Optimal dither amplitude for locking to a Lorentzian

STATEMENT

A resonance has the normalised response L(x) = 1/(1 + x²), where x is the detuning in half linewidths. The detuning is dithered quasistatically, x(t) = x₀ + m cos ωt with m > 0, and the response is demodulated at the dither frequency ω. Let S(x₀) be the coefficient of cos ωt in the response. Then:

(a) S(x₀) vanishes at x₀ = 0 and has the sign opposite to x₀ elsewhere.

(b) At line centre its slope is

  dS/dx₀ = −g(m),  g(m) = 2m/(1 + m²)^(3/2).

(c) The magnitude g(m) has a single maximum over m > 0, at

  m* = 1/√2,  g(m*) = 4/(3√3) = 0.7698.

(d) The time-averaged response at line centre is D = 1/√(1 + m²), which equals √(2/3) = 0.8165 at m = m*.

The optimal peak-to-peak excursion is 2m* = √2 half linewidths, which is 1/√2 of the full width at half maximum.

PREMISES AND CONVENTIONS

1. Line shape. A laser of fixed wavelength λ_L feeds one channel of a microdisk demultiplexer. The disk resonance lies at λ_r, and w is its half width at half maximum in wavelength. The detuning is x = (λ_r − λ_L)/w, so x > 0 means that the resonance lies on the long-wavelength side of the laser. The voltage of the drop-port monitor is

  V = V_b + V₀ L(x),

where V₀ is the height of the resonance peak. The background V_b, the height V₀ and the width w do not depend on x.

2. Tuning. The heater power P shifts the resonance linearly, with dλ_r/dP = η > 0. The power carries a sinusoidal dither of amplitude p, so that m = ηp/w. The disk temperature and the optical field follow the heater without lag; this is the meaning of quasistatic.

3. Demodulation. Angle brackets denote the mean over one dither period, during which x₀ is constant. The demodulator delivers V₁ = 2⟨V cos ωt⟩, the peak amplitude of the in-phase first harmonic. The constant V_b contributes nothing, because ⟨cos ωt⟩ = 0. Hence V₁ = V₀ S(x₀), where, with θ = ωt,

  S(x₀) = (1/π) ∫₀^{2π} L(x₀ + m cos θ) cos θ dθ.

A demodulator with another constant gain multiplies S by the same factor for every m and leaves m* unchanged.

PROOF

Step 1. Folding the integral

The integrand is unchanged under θ → 2π − θ, so the integral over a full period is twice that over 0 to π. In the part from π/2 to π, substitute θ → π − θ, which reverses the sign of cos θ. With u = m cos θ this gives

  S(x₀) = (2/π) ∫₀^{π/2} [L(x₀ + u) − L(x₀ − u)] cos θ dθ.

The bracket, over a common denominator, has the numerator

  [1 + (x₀ − u)²] − [1 + (x₀ + u)²] = −4x₀u.

Therefore

  S(x₀) = −(8 m x₀/π) K(x₀),

  K(x₀) = ∫₀^{π/2} cos²θ / {[1 + (x₀ + u)²][1 + (x₀ − u)²]} dθ.

The integrand of K is positive except at θ = π/2, where it is zero, so K(x₀) > 0. This proves (a): S is zero at x₀ = 0 and has the sign of −x₀ everywhere else.

Step 2. The slope as an integral

Since S(0) = 0, the slope at line centre is the limit of S(x₀)/x₀ as x₀ → 0. Both factors in the denominator of K are at least 1, and the integrand is continuous in x₀ and θ together. On the closed interval 0 ≤ θ ≤ π/2 it therefore converges uniformly as x₀ → 0, and the limit may be taken under the integral:

  dS/dx₀ at x₀ = 0 is −(8m/π) K(0),

  K(0) = ∫₀^{π/2} cos²θ/(1 + m² cos²θ)² dθ.

Step 3. Evaluating the integral

Put t = tan θ. Then cos²θ = 1/(1 + t²) and dθ = dt/(1 + t²). With a² = 1 + m² and a > 0,

  1 + m² cos²θ = (a² + t²)/(1 + t²).

The factors 1 + t² cancel, which leaves

  K(0) = ∫₀^∞ dt/(a² + t²)².

Now put t = a tan φ. Then dt = a dφ/cos²φ and a² + t² = a²/cos²φ, so that

  K(0) = (1/a³) ∫₀^{π/2} cos²φ dφ = π/(4a³).

Insertion into Step 2 gives

  dS/dx₀ = −(8m/π) · π/(4a³) = −2m/(1 + m²)^(3/2),

which is (b).

Step 4. The maximum

Differentiation of g(m) = 2m(1 + m²)^(−3/2) gives

  g′(m) = 2(1 + m²)^(−3/2) − 6m²(1 + m²)^(−5/2)
     = 2(1 − 2m²)(1 + m²)^(−5/2).

The last factor is positive. Thus g rises for m < 1/√2 and falls for m > 1/√2, and the stationary point m* = 1/√2 is the single global maximum over m > 0. There 1 + m*² = 3/2, and

  g(m*) = √2 · (2/3)^(3/2) = √2 · 2√2/(3√3) = 4/(3√3),

which is (c).

Step 5. The mean response

At x₀ = 0 the mean response is

  D = (1/2π) ∫₀^{2π} dθ/(1 + m² cos²θ)
   = (2/π) ∫₀^{π/2} dθ/(1 + m² cos²θ),

because cos²θ takes the same values in each quarter period. The substitution t = tan θ turns this into

  D = (2/π) ∫₀^∞ dt/(a² + t²) = (2/π) · π/(2a) = 1/√(1 + m²).

At m² = 1/2 this is √(2/3), which is (d). ∎

CONSEQUENCES

Direction of the feedback. Let a loop that is slow compared with the dither move the mean detuning according to dx₀/dt = kS(x₀), with k > 0. Since η > 0, this means raising the mean heater power when S is positive and lowering it when S is negative. By Step 1,

  d(x₀²)/dt = −(16 k m/π) K(x₀) x₀².

The right side is negative for x₀ ≠ 0, so |x₀| cannot exceed its initial value. On that bounded range the continuous function K has a positive minimum, and x₀ tends to zero at least exponentially. Near line centre dx₀/dt = −k g(m) x₀ to first order in x₀. For fixed k, the linearised loop therefore converges fastest at m = m*.

Resolution. Let the demodulated voltage carry additive noise of standard deviation σ that does not depend on m. Near line centre, V₁ = −V₀ g(m)(λ_r − λ_L)/w to first order. The corresponding standard deviation of the wavelength reading is

  σ_λ = σw/[V₀ g(m)],

and it is smallest at m = m*.

Tolerance. Write m = q m*. The slope relative to its maximum is

  r(q) = g(q m*)/g(m*) = q[3/(2 + q²)]^(3/2).

Its first derivative vanishes at q = 1 and its second derivative there is −4/3. Hence r = 1 − (2/3)ε² + O(ε³) for q = 1 + ε: an amplitude error enters in second order. Doubling the optimal dither leaves r(2) = 1/√2 = 0.7071 of the slope, and halving it leaves r(1/2) = 4/(3√3) = 0.7698.

Slope against mean drop signal. From D = 1/√(1 + m²) it follows that m = √(1 − D²)/D. Substitution into g gives

  g = 2D² √(1 − D²).

Suppose that the mean response must not fall below a prescribed D_min > √(2/3). The permitted amplitudes then satisfy m ≤ √(1 − D_min²)/D_min < m*. Since g rises throughout this range, the best permitted dither is the largest one, at D = D_min.

What does a larger dither gain in slope, and what does it cost in mean response? The plot shows g(m) and D against m, both at line centre (x₀ = 0), with m* marked. Up to m* the slope magnitude rises while the mean response falls; beyond m* both fall, so a still larger dither gains nothing.

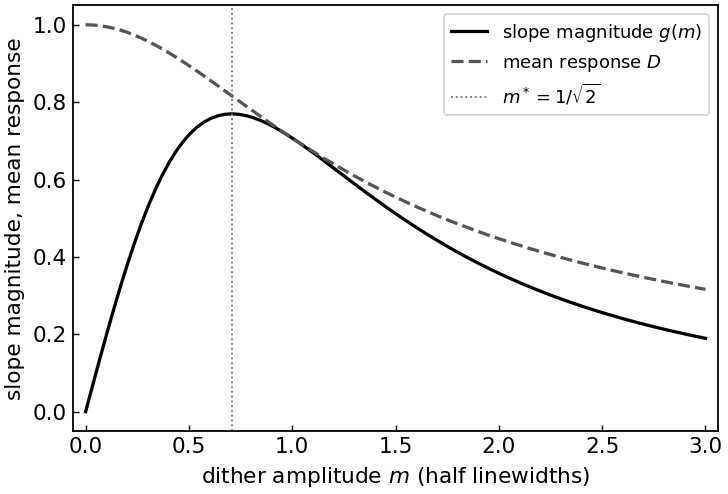

What is held fixed. The optimum m* refers to a given linewidth and an adjustable dither. If instead the wavelength amplitude A = mw is fixed and w is adjustable at constant V₀, the slope per unit wavelength has magnitude

  V₀ g(A/w)/w = 2V₀Aw/(w² + A²)^(3/2).

Its derivative with respect to w has the sign of A² − 2w². The maximum then lies at w = A/√2, which means m = √2. The two questions have different answers because a change of w also changes the conversion from x to wavelength.

NUMERICAL ILLUSTRATION: A SILICON MICRODISK DEMULTIPLEXER CHANNEL

The model channel operates at λ_L = 1550 nm. Its assumed parameters are a loaded quality factor Q = 8000, a heater tuning coefficient η = 0.2 nm/mW, a monitor peak height V₀ = 1 V and a demodulator noise σ = 0.1 mV. The results below belong to this model.

Linewidth. With Q defined as λ_L divided by the full width at half maximum,

  w = λ_L/(2Q) = 0.0969 nm.

Optimal dither. The resonance must swing by

  m*w = w/√2 = 0.0685 nm

to either side of its mean position. The amplitude of the heater-power dither is

  p = m*w/η = 0.343 mW,

or 0.685 mW peak to peak.

Error signal. The magnitude of the slope at line centre is

  V₀ g(m*)/w = 7.95 V/nm,

and the noise corresponds to σ_λ = 1.26 × 10⁻⁵ nm.

Use of a reading. Let the demodulator deliver V₁ = −20 mV. The negative sign places the resonance on the long-wavelength side of the laser. The linear relation gives

  x₀ = −V₁/[V₀ g(m*)] = 0.0260,

  λ_r − λ_L = x₀w = 0.00252 nm.

The mean heater power must be lowered by x₀w/η = 0.0126 mW. Evaluating the full integral for S at this x₀ reproduces the reading to within 1 per cent, which confirms the linear relation at this detuning.

Cost in drop signal. At lock, the mean resonant part of the monitor voltage is V₀√(2/3) = 0.816 V. If the channel must retain a mean response of at least D_min = 0.95, the constrained rule applies, because this value exceeds √(2/3). The two settings compare as follows.

Setting 1, maximum slope:
  m = 0.707
  power amplitude p = 0.343 mW
  mean response D = 0.816
  slope magnitude = 7.95 V/nm

Setting 2, prescribed mean response:
  m = 0.329
  power amplitude p = 0.159 mW
  mean response D = 0.95
  slope magnitude = 5.82 V/nm

The second setting retains 73.2 per cent of the maximum slope. For the unconstrained channel, the optimal heater dither is 0.343 mW in amplitude.